Dear colleague,

The intrinsic anomalous Hall conductivity of a magnetic crystal is fixed by the geometry of its occupied Bloch states. You can reach this result by following one electron in a static field, or by computing the response of the whole crystal to a slowly oscillating field. I give both routes, then the values for a model of your Cr-doped (Bi,Sb)₂Te₃ film.

CONVENTIONS

The electron charge is −e with e > 0, and the current response is j_x = σ_xy E_y. "Hall" means the part of σ antisymmetric under x ↔ y. The Bloch Hamiltonian H(k) has eigenstates |n⟩ and energies ε_n(k), ∂x and ∂y are derivatives with respect to k_x and k_y, and f_n is the occupation. The Berry connection and curvature are

A_n = i⟨n|∇_k n⟩,  Ω_n = ∂x A_n,y − ∂y A_n,x = −2 Im⟨∂x n|∂y n⟩.

The claim, in d dimensions, is

(1) σ_xy = −(e²/ħ) Σ_n ∫ dᵈk/(2π)ᵈ f_n Ω_n.

ROUTE A: ONE ELECTRON IN A STATIC FIELD

A field E_y adds the energy eE_y y to the Hamiltonian. Within band n the position operator acts on Bloch amplitudes as

x_n = i∂x + A_n,x,  y_n = i∂y + A_n,y,

and between bands it has elements such as y_nm = i⟨n|∂y m⟩. The derivatives commute with each other, so

(2) [x_n, y_n] = i(∂x A_n,y − ∂y A_n,x) = iΩ_n.

The interband elements must be removed before one band can be treated alone. Apply the transformation exp(S) … exp(−S) with

S_nm = eE_y y_nm/(ε_n − ε_m),  n ≠ m.

Then [S, H₀]_nm = −eE_y y_nm, which cancels the interband coupling to first order. The dressed band has the Hamiltonian

H_n = ε_n(k) + eE_y y_n + O(E_y²).

The same transformation turns the position x_n into x_n + E_y a_n(k), where

a_n = e Σ_m≠n (y_nm x_mn + x_nm y_mn)/(ε_n − ε_m).

The shift a_n is a function of k and commutes with ε_n(k), so it changes the velocity at order E_y² and drops out of linear response. The velocity is therefore

(3) v_x = (i/ħ)[H_n, x_n] = (1/ħ)∂x ε_n + (e/ħ)E_y Ω_n.

Now sum −e v_x over occupied states. With f_n a function of energy alone, f_n ∂x ε_n is a total derivative and integrates to zero over the Brillouin zone. The second term of (3) gives j_x = −(e²/ħ)E_y Σ_n ∫ dᵈk/(2π)ᵈ f_n Ω_n, which is (1). A field along x gives the velocity v_y = (1/ħ)∂y ε_n − (e/ħ)E_x Ω_n, so this response is antisymmetric, as a Hall response must be.

ROUTE B: THE CRYSTAL IN AN OSCILLATING FIELD

Describe the field by a uniform vector potential a_y exp(−iωt), so that E_y = iωa_y, where ω carries a small positive imaginary part. The Hamiltonian becomes H(k + ea/ħ). To first order the perturbation is H′ = e a_y v_y, with velocity operators v_i = (1/ħ)∂_i H. Crystal momentum is conserved, so each k can be treated separately. The equation of motion of the density matrix gives

(4) ρ_mn = (f_n − f_m) H′_mn/(ħω − ε_m + ε_n).

The current operator is −(e/ħ)∂x H(k + ea/ħ). Its explicit dependence on a_y yields a term proportional to ∂x∂y H. This is symmetric in x and y and leaves the Hall part. What remains is −e times the trace of v_x ρ. Define

I_nm = Im[(v_x)_nm (v_y)_mn] = −I_mn.

Antisymmetrising in x and y and dividing by E_y = iωa_y gives

(5) σ_xy(ω) = −(e²/ω) Σ_n≠m ∫ dᵈk/(2π)ᵈ (f_n − f_m) I_nm/(ħω − ε_m + ε_n).

The product (f_n − f_m) I_nm is unchanged when n and m are exchanged. The energy factor may thus be averaged over the two orders, which turns it into ħω/[(ħω)² − (ε_n − ε_m)²]. The factor ω cancels, and the limit ω → 0 is finite:

(6) σ_xy = 2e²ħ Σ_n ∫ dᵈk/(2π)ᵈ f_n Σ_m≠n I_nm/(ε_n − ε_m)².

Differentiating H|n⟩ = ε_n|n⟩ gives ⟨m|∂y n⟩ = ħ(v_y)_mn/(ε_n − ε_m). Insert a complete set of states into ⟨∂x n|∂y n⟩. The term m = n is real, and the others give

(7) Ω_n = −2ħ² Σ_m≠n I_nm/(ε_n − ε_m)².

Substitution of (7) in (6) reproduces (1), including its sign.

YOUR FILM AS A PAIR OF DIRAC SURFACES

As a model, let the film have two uncoupled surfaces. The top one has

H = ħv(k_x σ_x + k_y σ_y) + Δσ_z,

with the Pauli matrices σ_i, an exchange gap parameter Δ and the cone extended to all k. The energies are ±λ, where λ = √(ħ²v²k² + Δ²). The lower state is

(ħv(k_x − ik_y), −(λ + Δ))/√(2λ(λ + Δ)).

With φ the polar angle of k, its connection is A = [(λ − Δ)/(2λ)]∇φ. Hence

(8) Ω₋ = (1/k) d/dk [(λ − Δ)/(2λ)] = ħ²v²Δ/(2λ³),

and Ω₊ = −Ω₋ by the antisymmetry of I_nm in (7). For negative Δ this connection is singular at k = 0, but (8) holds at every other k and extends continuously to that point.

Take zero temperature and measure the Fermi energy E_F from the middle of the gap. If E_F lies in the upper band, the filled upper states cancel the lower states at the same k. If it lies in the lower band, the states nearest the gap are empty. Either way the states with λ > max(|Δ|, |E_F|) contribute. In two dimensions (1) reduces to −(e²/h)∫ k dk Ω₋ over these states, and by (8) k dk Ω₋ = d[−Δ/(2λ)]. Therefore

(9) σ_xy(surface) = −(e²/2h) Δ/max(|Δ|, |E_F|),

or |σ_xy| = (e²/2h) min(1, |Δ/E_F|).

The bottom surface has the opposite sign of v and the same Δ. Its Hamiltonian is the top one taken at −k. Two derivatives restore the sign, so its curvature is the same and the two surfaces add. With E_F in the gap the model film has σ_xy = −(e²/h) sgn Δ, and reversing the magnetisation, Δ → −Δ, reverses it.

For assumed values Δ = 20 meV and E_F = 50 meV, one surface gives −0.200 e²/h. The film gives −0.400 e²/h, or −1.55 × 10⁻⁵ A/V. The velocity v has dropped out.

Doubling Δ from 20 to 40 meV doubles the width of the plateau at −e²/h, as the plot of the film's σ_xy against E_F at zero temperature shows. Outside the gap the magnitude falls as |Δ/E_F|, so where E_F lies beyond both gaps the film with the larger Δ has twice the Hall conductivity.

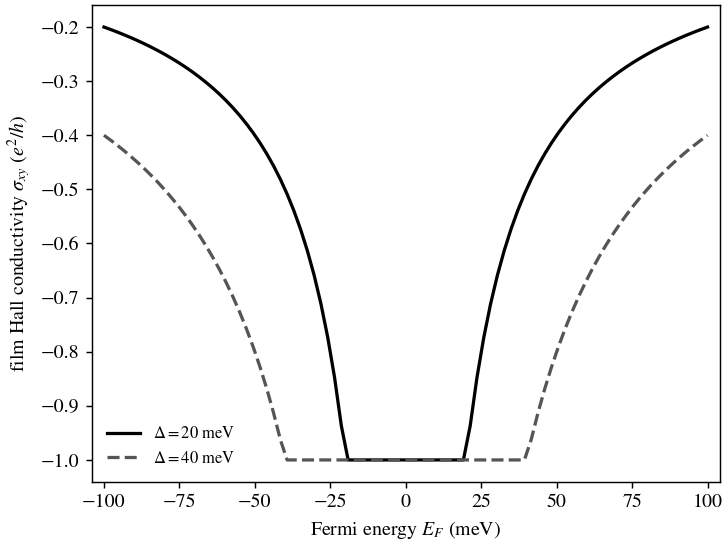

A WEYL PAIR IN THREE DIMENSIONS

For a bulk magnetic model, replace Δ by

d_z = B(k₀² − k_z² − k_x² − k_y²),  B > 0.

The gap closes at the two Weyl nodes k_z = ±k₀ with k_x = k_y = 0. Put the Fermi level there, at zero energy. Each slice of fixed k_z ≠ ±k₀ is then a gapped two-dimensional system with a filled lower band.

The connection keeps its form with Δ → d_z and λ → √(ħ²v²k² + d_z²), where k is now the in-plane wavevector. The integral of k dk Ω₋ is the change of −d_z/(2λ) between k = 0 and infinity. At infinity d_z/λ → −1, and at k = 0 it equals sgn(k₀² − k_z²). A slice thus contributes

(10) σ_xy(slice) = −(e²/2h)[1 + sgn(k₀² − k_z²)],

which is −e²/h between the nodes and zero outside. Integrating over dk_z/(2π) gives

(11) σ_xy = −(e²/h)(2k₀)/(2π).

Its magnitude is e²(2k₀)/(2πh): the node separation sets the Hall conductivity. Reversing the sign of the σ_z term reverses the sign of (11). For an assumed k₀ = 0.5 nm⁻¹, this model gives −61.7 A/(V cm).

WHAT EACH ROUTE ASSUMES

Both routes take independent electrons in a perfect periodic crystal, a uniform electric field, no applied magnetic field and a response linear in the field. Scattering contributions to the Hall current are left out by premise; (1) is the intrinsic part.

Route A assumes that each contributing band is separated from the others at the same k, since S contains 1/(ε_n − ε_m). It also assumes that the electrons occupy the dressed bands with an f_n that depends on energy alone. That second premise removes the group-velocity current.

Route B assumes that the field is switched on slowly from a state diagonal in the bands, and that ω → 0 is taken in a crystal without scattering. Bands of different occupation must be separated at the same k, so that ħω ends below every such vertical gap. The occupations need not be functions of energy, because the antisymmetric part was selected explicitly. Writing the answer as a sum of single-band curvatures again requires separated bands.

For the Weyl pair these gap conditions hold slice by slice. The limit is taken at fixed k_z ≠ ±k₀, and the two excluded values of k_z have no weight in the final integral.